# Conformal coverage under process drift

Wafers $1,\dots,n$, the calibration wafers, have been etched and measured. Wafer $N=n+1$, the new wafer, has been etched but not measured. Wafer $i$ has sensor data $X_i$ and etch depth $Y_i$. A soft sensor $\hat\mu$ predicts the depth from the sensor data; it was fitted on other wafers and is treated as a fixed function. The signed residual and the score of wafer $i$ are

$$D_i=Y_i-\hat\mu(X_i),\qquad R_i=|D_i| .$$

The joint law of the score vector $\mathbf R=(R_1,\dots,R_N)$ is arbitrary until a problem restricts it.

Each wafer carries a weight that is set in advance and does not depend on the data. The new wafer has weight 1 and is included in the normalisation:

$$0\le w_i\le 1,\qquad w_N=1,\qquad W=\sum_{i=1}^{N}w_i,\qquad p_i=\frac{w_i}{W}. \tag{1}$$

Let $\mathbf 1\{\cdot\}$ be 1 when its condition holds and 0 otherwise. For a nominal miss probability $0<\alpha<1$, the weighted split conformal interval for $Y_N$ is the closed interval $\hat\mu(X_N)\pm q$, with half-width

$$q=\inf\Big\{r:\ \sum_{i=1}^{n}p_i\,\mathbf 1\{R_i\le r\}\ge 1-\alpha\Big\}. \tag{2}$$

The infimum of the empty set is $+\infty$. A *miss* is the event $R_N>q$. The *coverage* is $C=P(R_N\le q)$, where the probability is taken over the calibration wafers and the new wafer together.

## Problem 1. The half-width as a comparison of weights

(a) Show that, for any real $r$, the statement $q<r$ is equivalent to each of

$$\sum_{i=1}^{n}p_i\,\mathbf 1\{R_i<r\}\ge 1-\alpha, \tag{3}$$

$$\sum_{i=1}^{n}w_i\,\mathbf 1\{R_i\ge r\}\le \alpha W-1. \tag{4}$$

(b) Find the condition on the weights under which $q$ is finite.

(c) Find $q$ for $n=4$, $\alpha=2/5$, calibration weights $(1/4,\,1/2,\,1,\,1)$ and made-up scores (4, 1, 3, 2) nm.

**Solution.** (a) The sum in (2) is a nondecreasing, right-continuous step function of $r$, so a finite infimum is attained. If $q<r$, the scores not exceeding $q$ have normalised weight at least $1-\alpha$, and all of them lie below $r$. This gives (3).

Conversely, suppose that (3) holds. Since $1-\alpha>0$, at least one calibration score lies below $r$; call the largest such score $r'$. The sum in (2) at $r'$ equals the sum in (3), so $q\le r'<r$.

To obtain (4), multiply (3) by $W$. The calibration weights add up to $W-1$, so the inequality becomes

$$W-1-\sum_{i=1}^{n}w_i\,\mathbf 1\{R_i\ge r\}\ge(1-\alpha)W,$$

which rearranges to (4).

(b) The largest value of the sum in (2) is $1-p_N=1-1/W$. It reaches $1-\alpha$ precisely when

$$W\ge 1/\alpha . \tag{5}$$

For a smaller total weight the interval is the whole real line.

(c) Here $W=15/4$ and $(p_1,\dots,p_5)=(1,2,4,4,4)/15$. At the four scores, taken in increasing order, the sum in (2) takes the values $2/15$, $6/15$, $10/15$ and $11/15$. The first of these to reach $1-\alpha=9/15$ is the third, so $q=$ 3 nm.

## Problem 2. The weight of the extreme positions

For any vector $\mathbf s=(s_1,\dots,s_N)$ define the weight lying below entry $j$,

$$B_j(\mathbf s)=\sum_{l=1}^{N}p_l\,\mathbf 1\{s_l<s_j\}.$$

The weights belong to the positions and stay in place when entries are moved. Call position $j$ *extreme* in $\mathbf s$ if $B_j(\mathbf s)\ge1-\alpha$, and let $\mathcal E(\mathbf s)$ be the set of extreme positions.

(a) Express a miss in terms of $\mathcal E$.

(b) Show that every vector $\mathbf s$, with or without ties, satisfies

$$\sum_{j\in\mathcal E(\mathbf s)}p_j\le\alpha . \tag{6}$$

**Solution.** (a) Put $r=R_N$ in (3). The term $l=N$ of $B_N(\mathbf R)$ vanishes, because $R_N$ is not below itself. The left side of (3) is therefore $B_N(\mathbf R)$, and a miss is the event $N\in\mathcal E(\mathbf R)$.

(b) If no position is extreme, the sum is zero. Otherwise let $j_0$ be an extreme position with the smallest entry. Every extreme position $j$ has $s_j\ge s_{j_0}$, so

$$\sum_{j\in\mathcal E(\mathbf s)}p_j\le\sum_{l=1}^{N}p_l\,\mathbf 1\{s_l\ge s_{j_0}\}=1-B_{j_0}(\mathbf s)\le\alpha .$$

For the data of Problem 1(c) and a new score of 3.5 nm, the five values of $B_j$ are $(14,0,6,2,10)/15$. Positions 1 and 5 are extreme, so the new wafer is missed. Their joint weight is $5/15$, below $\alpha=6/15$, as (6) requires.

## Problem 3. The coverage bound

The total-variation distance between the laws of two random vectors $\mathbf S$ and $\mathbf T$ is

$$d_{\rm TV}(\mathbf S,\mathbf T)=\sup_{\mathcal A}\big|P(\mathbf S\in\mathcal A)-P(\mathbf T\in\mathcal A)\big|,$$

where the supremum runs over measurable sets. Let $\mathbf R^{(i)}$ be the score vector with entries $i$ and $N$ swapped, with $\mathbf R^{(N)}=\mathbf R$. Define the *swap distance*

$$d_i=d_{\rm TV}\big(\mathbf R,\mathbf R^{(i)}\big),$$

so that $d_N=0$.

(a) Show that a miss implies $i\in\mathcal E(\mathbf R^{(i)})$ for every $i$.

(b) Deduce that

$$\boxed{\,C\ge 1-\alpha-G,\qquad G=\sum_{i=1}^{n}p_i\,d_i\,} \tag{7}$$

The quantity $G$ will be called the *gap*, and $1-\alpha-G$ the *floor*.

**Solution.** (a) For $i=N$ the claim is Problem 2(a). For $i\le n$, position $i$ of $\mathbf R^{(i)}$ holds $R_N$, position $N$ holds $R_i$, and the other positions are unchanged. Hence

$$B_i\big(\mathbf R^{(i)}\big)=\sum_{l\le n,\ l\ne i}p_l\,\mathbf 1\{R_l<R_N\}+p_N\,\mathbf 1\{R_i<R_N\}.$$

This differs from $B_N(\mathbf R)$ in the weight attached to the score $R_i$:

$$B_i\big(\mathbf R^{(i)}\big)=B_N(\mathbf R)+(p_N-p_i)\,\mathbf 1\{R_i<R_N\}.$$

By (1), $p_i\le p_N$, so the last term is nonnegative. On a miss $B_N(\mathbf R)\ge1-\alpha$, and therefore $B_i(\mathbf R^{(i)})\ge1-\alpha$.

(b) The weights are fixed, so the vectors in which position $i$ is extreme form a fixed set $\mathcal A_i$. Part (a) and the definition of $d_i$ give, for each $i$,

$$1-C\le P\big(\mathbf R^{(i)}\in\mathcal A_i\big)\le P(\mathbf R\in\mathcal A_i)+d_i .$$

Multiply by $p_i$ and sum over $i=1,\dots,N$. The $p_i$ add up to 1, and the weighted sum of probabilities is an expectation:

$$1-C\le \mathrm E\Big[\sum_{i\in\mathcal E(\mathbf R)}p_i\Big]+\sum_{i=1}^{n}p_i\,d_i .$$

By (6) the quantity in the expectation is at most $\alpha$ for every outcome, which proves (7).

The premises used were a fixed sensor and preset weights satisfying (1). The bound therefore holds for dependent wafers and for any form of drift. Since $q$ and the miss are functions of the scores, the distances in (7) are those of the score vector: a change in the sensor data that leaves the law of $\mathbf R$ unchanged leaves both $C$ and $G$ unchanged.

## Problem 4. Exchangeable wafers, and two tests of the bound

(a) The scores are *exchangeable* if every permutation of the entries leaves the law of $\mathbf R$ unchanged. Find what (7) gives in this case. Find the coverage itself when, in addition, all weights equal 1 and ties have probability zero.

(b) Show that (7) can be false if a calibration weight exceeds 1.

(c) Take equal weights, $\alpha=1/N$ and independent scores, measured in an arbitrary unit. Let the calibration scores be uniform on $(0,1)$. Let the new score be uniform on $(0,1)$ with probability $1-\varepsilon$ and uniform on $(1,2)$ with probability $\varepsilon$. Compare $C$ with the floor.

**Solution.** (a) A swap is a permutation, so every $d_i$ vanishes and

$$C\ge1-\alpha$$

for every choice of weights allowed by (1).

With equal weights $p_i=1/N$. By (3), a miss occurs when at least $(1-\alpha)N$ scores lie below $R_N$. The new wafer is thus covered when its rank, counted from the smallest score, is at most $\lceil(1-\alpha)N\rceil$, where $\lceil\cdot\rceil$ rounds up to an integer. Exchangeability without ties makes this rank uniform on $1,\dots,N$, so

$$C=\frac{\lceil(1-\alpha)N\rceil}{N}. \tag{8}$$

This equals $1-\alpha$ when $\alpha N$ is an integer.

(b) Take $n=1$, $w_1=9$, $w_2=1$ and $\alpha=1/10$, with two independent scores drawn from one continuous law. Then $p_1=9/10$, and (2) gives $q=R_1$. By symmetry $C=P(R_2\le R_1)=1/2$. Since $d_1=0$, formula (7) would claim $C\ge9/10$. The condition $w_i\le w_N$ cannot be dropped.

(c) Here $1-\alpha=n/N$, so $q$ is the largest calibration score. A new score in $(1,2)$ is missed. A new score $r$ in $(0,1)$ is covered unless all $n$ calibration scores lie below it, which has probability $r^n$. Therefore

$$C=(1-\varepsilon)\int_0^1(1-r^n)\,dr=(1-\varepsilon)\frac nN .$$

For two laws with densities $f$ and $g$, the difference $\int_{\mathcal A}(f-g)$ is largest on the set where $f>g$, and it takes the opposite value on the complement. With $(x)_+=\max(x,0)$ it follows that

$$d_{\rm TV}=\int(f-g)_+ . \tag{9}$$

The scores not involved in the swap contribute the same factor to both densities, and this factor integrates to 1. The pair $(R_i,R_N)$ has density $1-\varepsilon$ on the unit square and $\varepsilon$ on $(0,1)\times(1,2)$. The swap keeps the first part and moves the second to $(1,2)\times(0,1)$, so $d_i=\varepsilon$. The floor is

$$1-\frac1N-\frac nN\,\varepsilon=(1-\varepsilon)\frac nN=C .$$

The bound is attained. Hence the coefficient of $G$ in (7) cannot be reduced without further premises.

## Problem 5. Swap distances for a drifting bias

Let the residuals $D_i$ be independent and normal, with means $m_i$ and a common standard deviation $\sigma$. Show that

$$d_i=\operatorname{erf}\!\Big(\frac{|m_N-m_i|}{2\sigma}\Big)\,\operatorname{erf}\!\Big(\frac{|m_N+m_i|}{2\sigma}\Big), \tag{10}$$

where $\operatorname{erf}x=\frac{2}{\sqrt\pi}\int_0^x e^{-t^2}dt$.

**Solution.** For $r\ge0$ the distribution function of the score is $F_i(r)=P(-r\le D_i\le r)$, that is,

$$F_i(r)=\frac12\Big[\operatorname{erf}\frac{r-m_i}{\sigma\sqrt2}+\operatorname{erf}\frac{r+m_i}{\sigma\sqrt2}\Big]. \tag{11}$$

Differentiating and combining the two exponentials gives the density

$$f_i(r)=\sqrt{\frac2\pi}\,\frac1\sigma\,\exp\!\Big(-\frac{r^2+m_i^2}{2\sigma^2}\Big)\cosh\frac{m_ir}{\sigma^2}. \tag{12}$$

By independence the other scores integrate out of (9), leaving

$$d_i=\int_0^\infty\!\!\int_0^\infty\big[f_i(x)f_N(y)-f_N(x)f_i(y)\big]_+\,dx\,dy .$$

Suppose first that $|m_N|>|m_i|$. For $r>0$,

$$\frac{d}{dr}\ln\frac{f_N(r)}{f_i(r)}=\frac1{\sigma^2}\Big[m_N\tanh\frac{m_Nr}{\sigma^2}-m_i\tanh\frac{m_ir}{\sigma^2}\Big]>0,$$

because $m\tanh(mr/\sigma^2)$ is even in $m$ and increases with $|m|$. The ratio $f_N/f_i$ is thus increasing, and the bracket in the double integral is positive on the region $y>x$ and negative on $y<x$. Integrating its two terms over $y>x$ gives

$$d_i=P(R_N>R_i)-P(R_i>R_N)=\mathrm E\big[\operatorname{sgn}(R_N^2-R_i^2)\big].$$

Now write $R_N^2-R_i^2=UV$, with $U=D_N-D_i$ and $V=D_N+D_i$. These variables are jointly normal, each with variance $2\sigma^2$. Their covariance is $\sigma^2-\sigma^2=0$, so they are independent, and the expectation of $\operatorname{sgn}(UV)$ factorises.

A normal variable with mean $m$ and variance $2\sigma^2$ is positive with probability $\frac12[1+\operatorname{erf}(m/2\sigma)]$, so the expectation of its sign is $\operatorname{erf}(m/2\sigma)$. The means of $U$ and $V$ are $m_N-m_i$ and $m_N+m_i$. They have the same sign when $|m_N|>|m_i|$, and (10) follows.

If $|m_N|<|m_i|$, the same argument applies with the two wafers interchanged. If $|m_N|=|m_i|$, the two densities coincide and both sides of (10) vanish. In particular, a constant bias of any size gives $G=0$.

## Problem 6. Drift rate and mean age

Keep the model of Problem 5. Call $k_i=N-i$ the *age* of wafer $i$, and suppose that $|m_N-m_i|\le v\,k_i$ for a rate $v$ per wafer.

(a) Bound the gap in terms of the mean age $\bar k=\sum_{i=1}^Np_ik_i$.

(b) Find $\bar k$ for a *window* of length $L\le n$, which gives weight 1 to ages $0,\dots,L$ and weight 0 to the rest. Do the same for *geometric weights* $w_i=\rho^{k_i}$ with $0<\rho<1$.

(c) Let $1/\alpha$ be an integer not exceeding $N$. Among the weights that give a finite interval, find weights of least mean age.

**Solution.** (a) The second factor in (10) is at most 1. The first obeys $\operatorname{erf}x\le2x/\sqrt\pi$ for $x\ge0$, because $e^{-t^2}\le1$. Hence

$$d_i\le\frac{|m_N-m_i|}{\sigma\sqrt\pi},\qquad G\le\frac{v\,\bar k}{\sigma\sqrt\pi}. \tag{13}$$

(b) A window has $W=L+1$, with equal weight on the ages $0,\dots,L$, so $\bar k=L/2$.

For geometric weights the geometric series gives $W$, and its logarithmic derivative gives the mean age:

$$W=\frac{1-\rho^N}{1-\rho},\qquad \bar k=\rho\,\frac{d\ln W}{d\rho}=\frac{\rho}{1-\rho}-\frac{N\rho^N}{1-\rho^N}. \tag{14}$$

Since $W<1/(1-\rho)$, condition (5) cannot be met unless $\rho>1-\alpha$.

With equal weights on the whole history, $L=n$, the bound (13) on $G$ grows in proportion to $n$. With a fixed window or a fixed $\rho$ it stays bounded as $n$ grows, because $\bar k$ does not exceed $L/2$ or $\rho/(1-\rho)$, respectively.

(c) Put $L=1/\alpha-1$ and consider $\sum_iw_i(k_i-L)=W(\bar k-L)$. A term with $k_i>L$ is nonnegative. A term with $k_i\le L$ is at least $k_i-L$, because $w_i\le1$. Therefore

$$W(\bar k-L)\ge\sum_{k=0}^{L}(k-L)=-\frac{L(L+1)}2 .$$

A finite interval requires $W\ge L+1$, and so

$$\bar k\ge L-\frac{L(L+1)}{2W}\ge\frac L2 .$$

The window of length $1/\alpha-1$ attains this value. For that window, (7) and (13) give

$$C\ge1-\alpha-\frac{1-\alpha}{2\alpha}\,\frac{v}{\sigma\sqrt\pi}. \tag{15}$$

## Problem 7. The coverage and the mean half-width as integrals

In the model of Problem 5, and with (5) satisfied, express $C$ and $\mathrm E[q]$ through $H(r)=P(q<r)$. Find $H$ for windows with $\alpha(L+1)=1$, 2 and 3, and for geometric weights with $\alpha W-1<\rho^n+\rho^{n-1}$.

**Solution.** The half-width is a function of the calibration scores and is therefore independent of $R_N$. Conditioning on $R_N=r$ gives the miss probability. The mean of the nonnegative variable $q$ is the integral of its tail probability. Thus

$$C=1-\int_0^\infty f_N(r)H(r)\,dr,\qquad \mathrm E[q]=\int_0^\infty\big[1-H(r)\big]\,dr . \tag{16}$$

In what follows, sums and products run over the calibration wafers of positive weight. For $r>0$ define

$$\Pi=\prod_iF_i(r),\qquad o_i=\frac{1-F_i(r)}{F_i(r)},\qquad O_1=\sum_io_i,\qquad O_2=\sum_io_i^2 .$$

By independence, the probability that the wafers with $R_i\ge r$ form a given set $S$ is $\Pi\prod_{i\in S}o_i$. By (4), $H$ is the sum of these probabilities over the sets with $\sum_{i\in S}w_i\le\alpha W-1$.

For the three windows the allowed sets have at most 0, 1 and 2 members. The sum of $o_io_j$ over unordered pairs of distinct wafers is $(O_1^2-O_2)/2$, so the three results are

$$H=\Pi,\qquad H=\Pi\,(1+O_1),\qquad H=\Pi\Big(1+O_1+\frac{O_1^2-O_2}{2}\Big). \tag{17}$$

They are the distribution functions of the largest, the second largest and the third largest score in the window.

For geometric weights, the lightest pair of wafers has weight $\rho^n+\rho^{n-1}$, so the stated condition excludes every set with two or more members. A single wafer is allowed if $\rho^{k_i}\le\alpha W-1$. With $K$ the least age that satisfies this inequality,

$$H=\Pi\Big(1+\sum_{k_i\ge K}o_i\Big), \tag{18}$$

where the sum is empty if no age qualifies.

## Problem 8. Etch-depth intervals in a seasoning chamber

Consider a model chamber that is cleaned at $t=0$, with time $t$ counted in wafers. The seasoned fraction $\theta$ of its wall is assumed to obey $d\theta/dt=(1-\theta)/\tau$ with $\theta(0)=0$. The soft sensor is unbiased for the clean wall and is not refitted. Its residuals are assumed independent and normal, with standard deviation $\sigma$ and mean $m_i=b\,\theta(i)$.

The assumed parameters are $b=$ 4 nm, $\sigma=$ 2 nm and $\tau=$ 30 wafers, and all results below belong to this model. Every wafer is measured before the interval for the next one is issued.

(a) After $n=$ 29 wafers, an interval with $\alpha=$ 0.1 is required for the next wafer. Find the gap, the floor, the coverage and the mean half-width for windows of length 9, 19 and 29, and for geometric weights with $\rho=$ 0.92.

(b) Find the guarantee for the window of length 9 that follows from the largest drift rate and $\sigma$ alone.

(c) A coverage of at least 0.9 is required. Take the window of length 19 and lower $\alpha$ to 0.05. Find a wafer number from which on the requirement is guaranteed.

**Solution.** (a) The wall equation gives $\theta=1-e^{-t/\tau}$, so

$$m_i=b\,\big(1-e^{-i/\tau}\big). \tag{19}$$

The new wafer has a bias of 2.53 nm. By (10), its swap distance is 0.394 from the first wafer and 0.0130 from its immediate predecessor. The gap is the sum in (7) with the distances (10).

The three windows have $\alpha(L+1)=1$, 2 and 3, so they satisfy (5), and (17) applies to them. For the geometric weights, (14) gives $W=$ 11.48, which also satisfies (5). Here $\alpha W-1=$ 0.148 is smaller than $\rho^n+\rho^{n-1}=$ 0.186, so (18) applies, with $K=$ 23. Numerical integration of (16), with (11), (12) and (19), gives the last two columns of the table.

| Weights | Mean age $\bar k$ | Gap $G$ | Floor | Coverage $C$ | $\mathrm E[q]$ in nm |
|---|---|---|---|---|---|
| Window, $L=29$ (all wafers) | 14.5 | 0.212 | 0.688 | 0.809 | 4.37 |
| Window, $L=19$ | 9.5 | 0.140 | 0.760 | 0.846 | 4.73 |
| Window, $L=9$ | 4.5 | 0.062 | 0.838 | 0.878 | 5.24 |
| Geometric | 8.8 | 0.128 | 0.772 | 0.923 | 5.72 |

Each coverage lies above its floor, as (7) requires. With a constant bias, (8) applied to the $L+1$ weighted wafers would give each window a coverage of 0.9. Under seasoning all three fall below that value. Shortening the window from 29 to 19 to 9 reduces the gap and raises the coverage, and it also increases the mean half-width.

For the geometric weights, the sets allowed in (18) show that $q$ is the largest of all 29 scores, unless that score belongs to a wafer of age at least $K$, in which case $q$ is the second largest. This interval has the greatest mean half-width of the four, and its coverage exceeds $1-\alpha$. Its floor is nevertheless lower than that of the window of length 9, so the order of the floors does not determine the order of the coverages.

(b) The slope of (19) is largest at $t=0$, so $v=b/\tau=$ 0.133 nm per wafer is an admissible rate. The window of length 9 is the window of least mean age found in Problem 6(c), and (15) gives $C\ge$ 0.731. This is lower than the floor 0.838 obtained from the full seasoning curve, but it holds for every bias history whose change per wafer does not exceed $v$.

(c) For the wafer of age $k$, (19) gives

$$m_N-m_{N-k}=b\,e^{-N/\tau}\big(e^{k/\tau}-1\big).$$

Insert this in the first inequality of (13) and average over the ages $0,\dots,L$. For $N\ge L+1$ the geometric series gives

$$G\le\Gamma e^{-N/\tau},\qquad \Gamma=\frac{b}{\sigma\sqrt\pi}\left[\frac{e^{(L+1)/\tau}-1}{(L+1)\big(e^{1/\tau}-1\big)}-1\right]. \tag{20}$$

For a fixed window the gap thus tends to zero as the wall seasons, and the floor tends to the exchangeable value $1-\alpha$.

With $L=19$ and the lowered $\alpha$, the total weight is $W=1/\alpha$. The interval is finite, and its half-width is the largest of the last 19 scores. The requirement leaves room for a gap of $g=$ 0.05, and (20) gives $\Gamma=$ 0.449. The bound is below $g$ when

$$N>\tau\ln(\Gamma/g).$$

The right side equals 65.9, so the first wafer to satisfy the inequality is number 66. For that wafer (7) and (10) give a gap of 0.049 and a floor of 0.901, while (16) gives a coverage of 0.941 and a mean half-width of 7.07 nm. Since the bound (20) decreases with $N$, the etch-depth interval of each wafer from number 66 on covers with probability at least 0.9.

The plot below shows the floor from (7) and (10), and the weaker bound that follows from (20), against the wafer number for the window of length 19, with $\alpha=$ 0.05, $b=$ 4 nm, $\sigma=$ 2 nm and $\tau=$ 30 wafers. Soon after the clean the weaker bound lies well below the floor, but the two nearly coincide where it crosses the required coverage, at $N=$ 65.9. Both approach $1-\alpha$ as the wall seasons.

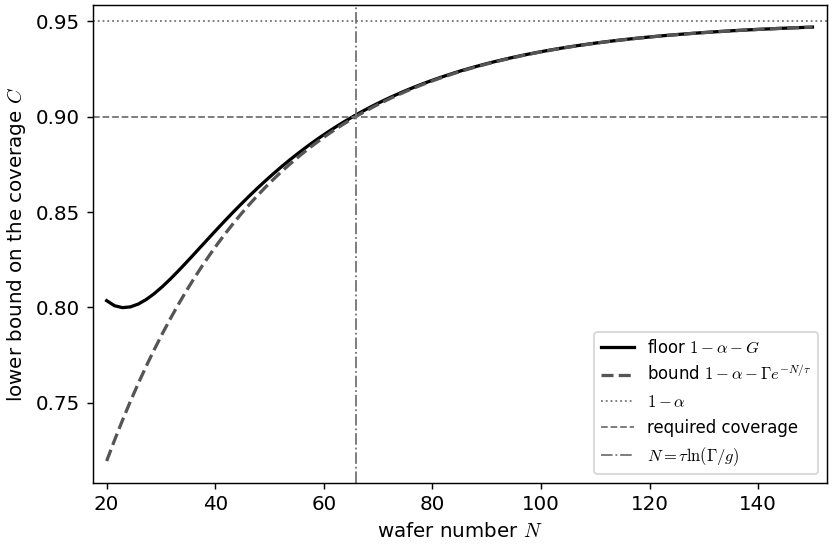

